\section*{Alpha-power delay for a fast input ramp}

\subsection*{Statement}

An inverter drives a constant lumped capacitance $C$ from its output to ground. Its input rises linearly from $0$ to the supply voltage $V_{DD}$ in the time $t_T$ and then stays at $V_{DD}$. The delay $t_d$ is the time from the instant at which the input crosses $V_{DD}/2$ to the instant at which the falling output first crosses $V_{DD}/2$. Under premises 1 to 5 below,
\begin{equation}
t_d=\frac{C V_{DD}}{2I_{D0}}+t_T\left[\frac12-\frac{1-v_T}{1+\alpha}\right],
\qquad v_T=\frac{V_T}{V_{DD}},
\label{eq:delay}
\end{equation}
where $V_T$ is the threshold voltage of the n-channel transistor, $\alpha$ is its velocity-saturation index, and $I_{D0}$ is its saturation current at a gate-source voltage equal to $V_{DD}$. The result holds for ramps that satisfy
\begin{equation}
t_T\le t_{\max}=\frac{1+\alpha}{1-v_T}\,\frac{C V_{DD}}{2I_{D0}} .
\label{eq:fast}
\end{equation}
Condition \eqref{eq:fast} is equivalent to the requirement that the output does not cross $V_{DD}/2$ before the ramp ends.

\subsection*{Premises and conventions}

Time $t=0$ is the start of the ramp. Voltages are measured from ground, and the drain current $I_D$ is positive when it discharges the output.

\begin{enumerate}
\item The input is $V_{\mathrm{in}}(t)=V_{DD}\,t/t_T$ for $0\le t\le t_T$ and $V_{\mathrm{in}}(t)=V_{DD}$ for $t\ge t_T$.
\item The output starts at $V_{\mathrm{out}}(0)=V_{DD}$. The current of the p-channel transistor, which opposes the discharge, is set to zero. No capacitance couples the input to the output.
\item The n-channel transistor has its source at ground and follows the alpha-power law with $\alpha\ge 1$ and $0<v_T<1$. Its current is zero for $V_{\mathrm{in}}\le V_T$. For $V_{\mathrm{in}}>V_T$ and in saturation it is
\begin{equation}
I_D=I_{D0}\left(\frac{V_{\mathrm{in}}-V_T}{V_{DD}-V_T}\right)^{\alpha},
\label{eq:law}
\end{equation}
independent of the drain voltage.
\item Saturation holds when $V_{\mathrm{out}}\ge V_{D,\mathrm{sat}}$, where
\begin{equation}
V_{D,\mathrm{sat}}=V_{D0}\left(\frac{V_{\mathrm{in}}-V_T}{V_{DD}-V_T}\right)^{\alpha/2}
\label{eq:vdsat}
\end{equation}
and $V_{D0}$ is the saturation drain voltage at full gate drive.
\item The transistor satisfies $V_{D0}\le V_{DD}/2$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the transistor stays saturated until the crossing.}
The bracket in \eqref{eq:vdsat} is at most 1, because $V_{\mathrm{in}}\le V_{DD}$. Hence $V_{D,\mathrm{sat}}\le V_{D0}\le V_{DD}/2$ by premise 5. The output starts at $V_{DD}$ and is continuous, so up to its first crossing it satisfies $V_{\mathrm{out}}\ge V_{DD}/2\ge V_{D,\mathrm{sat}}$. Equation \eqref{eq:law} therefore gives the current during the whole interval that determines the delay.

\paragraph{Step 2: the current as a function of time.}
The transistor turns on when $V_{DD}t/t_T=V_T$, which is at $t=v_Tt_T$. Dividing numerator and denominator of \eqref{eq:law} by $V_{DD}$ gives
\begin{equation}
I_D(t)=
\begin{cases}
0, & 0\le t\le v_Tt_T,\\[2pt]
I_{D0}\left(\dfrac{t/t_T-v_T}{1-v_T}\right)^{\alpha}, & v_Tt_T\le t\le t_T,\\[8pt]
I_{D0}, & t\ge t_T,
\end{cases}
\label{eq:current}
\end{equation}
where the last line applies until the output crosses $V_{DD}/2$.

\paragraph{Step 3: the charge removed during the ramp.}
Let $Q_r$ be the integral of \eqref{eq:current} from $0$ to $t_T$. The substitution $u=t/t_T-v_T$, with $dt=t_T\,du$, maps the conducting interval to $0\le u\le 1-v_T$. Thus
\begin{align}
Q_r&=I_{D0}t_T\int_0^{1-v_T}\left(\frac{u}{1-v_T}\right)^{\alpha}du \nonumber\\
&=\frac{I_{D0}t_T}{(1-v_T)^{\alpha}}\,\frac{(1-v_T)^{1+\alpha}}{1+\alpha}
=I_{D0}t_T\,\frac{1-v_T}{1+\alpha}.
\label{eq:charge}
\end{align}

\paragraph{Step 4: the condition for a fast ramp.}
Charge conservation at the output node reads
\begin{equation}
C\,\frac{dV_{\mathrm{out}}}{dt}=-I_D(t).
\label{eq:node}
\end{equation}
The output crosses $V_{DD}/2$ when the removed charge reaches $CV_{DD}/2$. The removed charge increases strictly once the transistor conducts. If $Q_r\le CV_{DD}/2$, the required charge has not been reached at any time before $t_T$. If $Q_r>CV_{DD}/2$, it is reached before $t_T$. The crossing therefore occurs at or after the end of the ramp if and only if $Q_r\le CV_{DD}/2$. Inserting \eqref{eq:charge} and solving for $t_T$ gives \eqref{eq:fast}.

\paragraph{Step 5: the crossing time.}
Let the output cross $V_{DD}/2$ at $t=t_c\ge t_T$. From $t_T$ to $t_c$ the current is constant at $I_{D0}$. Integrating \eqref{eq:node} from $0$ to $t_c$ gives
\begin{equation}
\frac{CV_{DD}}{2}=Q_r+I_{D0}(t_c-t_T).
\label{eq:balance}
\end{equation}
Substitution of \eqref{eq:charge} and division by $I_{D0}$ yield
\begin{equation}
t_c=\frac{CV_{DD}}{2I_{D0}}+t_T\left[1-\frac{1-v_T}{1+\alpha}\right].
\label{eq:crossing}
\end{equation}

\paragraph{Step 6: the delay.}
The input crosses $V_{DD}/2$ at $t=t_T/2$. Subtracting this time from \eqref{eq:crossing} gives $t_d=t_c-t_T/2$, which is \eqref{eq:delay}. This completes the proof.

\subsection*{Consequences}

\paragraph{Equivalent current step.}
The bracket in \eqref{eq:crossing} equals $(\alpha+v_T)/(1+\alpha)$. The crossing time is therefore the same as for a current that jumps from zero to $I_{D0}$ at
\begin{equation}
t_s=t_T\,\frac{\alpha+v_T}{1+\alpha}.
\label{eq:step}
\end{equation}
The first term of \eqref{eq:delay} is the time this constant current needs to remove $CV_{DD}/2$. The second term is $t_s-t_T/2$, the lag of the equivalent step behind the midpoint of the input.

\paragraph{Sign and range of the ramp term.}
Since $\alpha\ge1$ and $0<v_T<1$, the ratio $(1-v_T)/(1+\alpha)$ lies between $0$ and $1/2$. The ramp term is thus positive for $t_T>0$, and the delay grows linearly with $t_T$. In the limit $t_T\to0$ the delay becomes $CV_{DD}/(2I_{D0})$. At $t_T=t_{\max}$ the output crosses exactly when the ramp ends, so that $t_d=t_{\max}/2$.

\paragraph{Dependence on threshold.}
With $I_{D0}$, $C$, $V_{DD}$, $t_T$ and $\alpha$ held fixed, differentiation of \eqref{eq:delay} gives
\begin{equation}
\frac{\partial t_d}{\partial v_T}=\frac{t_T}{1+\alpha}.
\label{eq:sensitivity}
\end{equation}
A higher threshold then increases the delay, because it reduces the charge \eqref{eq:charge} removed during the ramp.

\paragraph{Rising output.}
For an input that falls linearly from $V_{DD}$ to $0$, define $U_{\mathrm{in}}=V_{DD}-V_{\mathrm{in}}$ and $U_{\mathrm{out}}=V_{DD}-V_{\mathrm{out}}$. Let the output start at ground, let the p-channel transistor obey the same law in the magnitudes of its voltages and current, and set the n-channel current to zero. Then $U_{\mathrm{in}}$ and $U_{\mathrm{out}}$ satisfy the equations of the proof. Equation \eqref{eq:delay} follows with the p-channel values of $|V_T|$, $\alpha$ and $I_{D0}$, provided that the p-channel transistor also satisfies premise 5 and \eqref{eq:fast}.

\subsection*{Numerical illustration}

Consider a model inverter of channel length 180 nm with $V_{DD}=1.8$ V, $\alpha=1.3$ and $t_T=50$ ps. The remaining parameters are assumed: $V_T=0.45$ V, $V_{D0}=0.7$ V, $I_{D0}=0.6$ mA and $C=20$ fF. The resulting delay belongs to this model.

The normalized threshold is $v_T=0.250$. Premise 5 holds, because $V_{D0}$ is below $V_{DD}/2=0.900$ V. The limit \eqref{eq:fast} is $t_{\max}=92$ ps, which exceeds the ramp duration. At the end of the ramp the output is at
\begin{equation}
V_{\mathrm{out}}(t_T)=V_{DD}-\frac{Q_r}{C}=1.31\ \mathrm{V},
\end{equation}
still above $V_{DD}/2$. The two terms of \eqref{eq:delay} are
\begin{align}
\frac{CV_{DD}}{2I_{D0}}&=30\ \mathrm{ps},\\
t_T\left[\frac12-\frac{1-v_T}{1+\alpha}\right]&=8.70\ \mathrm{ps}.
\end{align}
The output crosses $V_{DD}/2$ at $t_c=63.7$ ps after the start of the ramp, and the input crosses it at $t_T/2=25$ ps. The delay is
\begin{equation}
t_d=38.7\ \mathrm{ps}.
\end{equation}

The output bends downward once the input exceeds $V_T$, is still above $V_{DD}/2$ when the ramp ends, and then falls along a straight line; the delay $t_d$ is the horizontal distance between the two marked crossings. The plot shows both voltages against time for $V_{DD}=1.8$ V, $V_T=0.45$ V, $\alpha=1.3$, $t_T=50$ ps, $I_{D0}=0.6$ mA and $C=20$ fF. It ends before the output reaches $V_{D0}=0.7$ V, so the transistor is saturated whenever it conducts in the range shown.

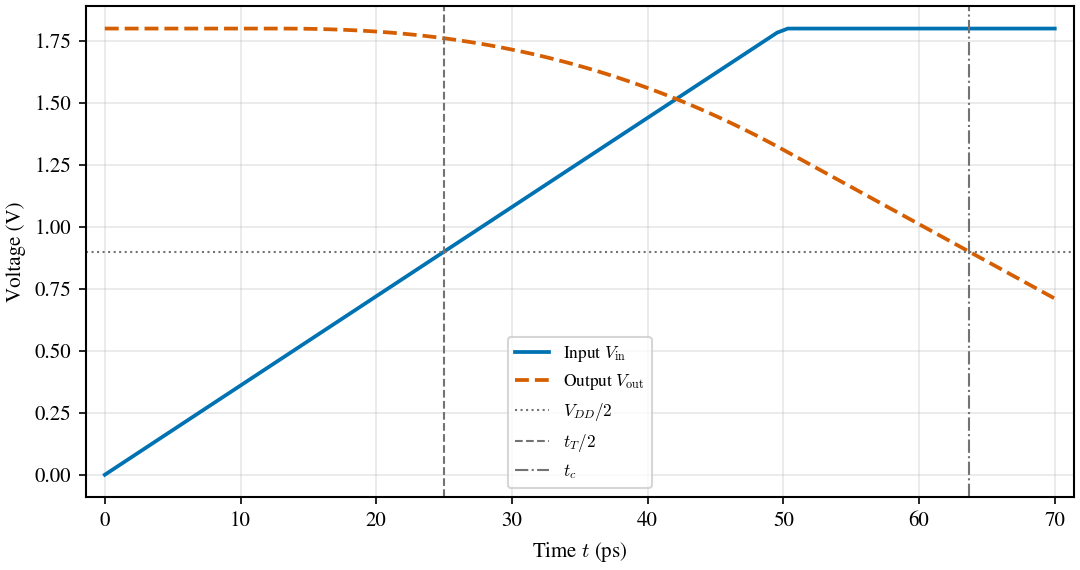

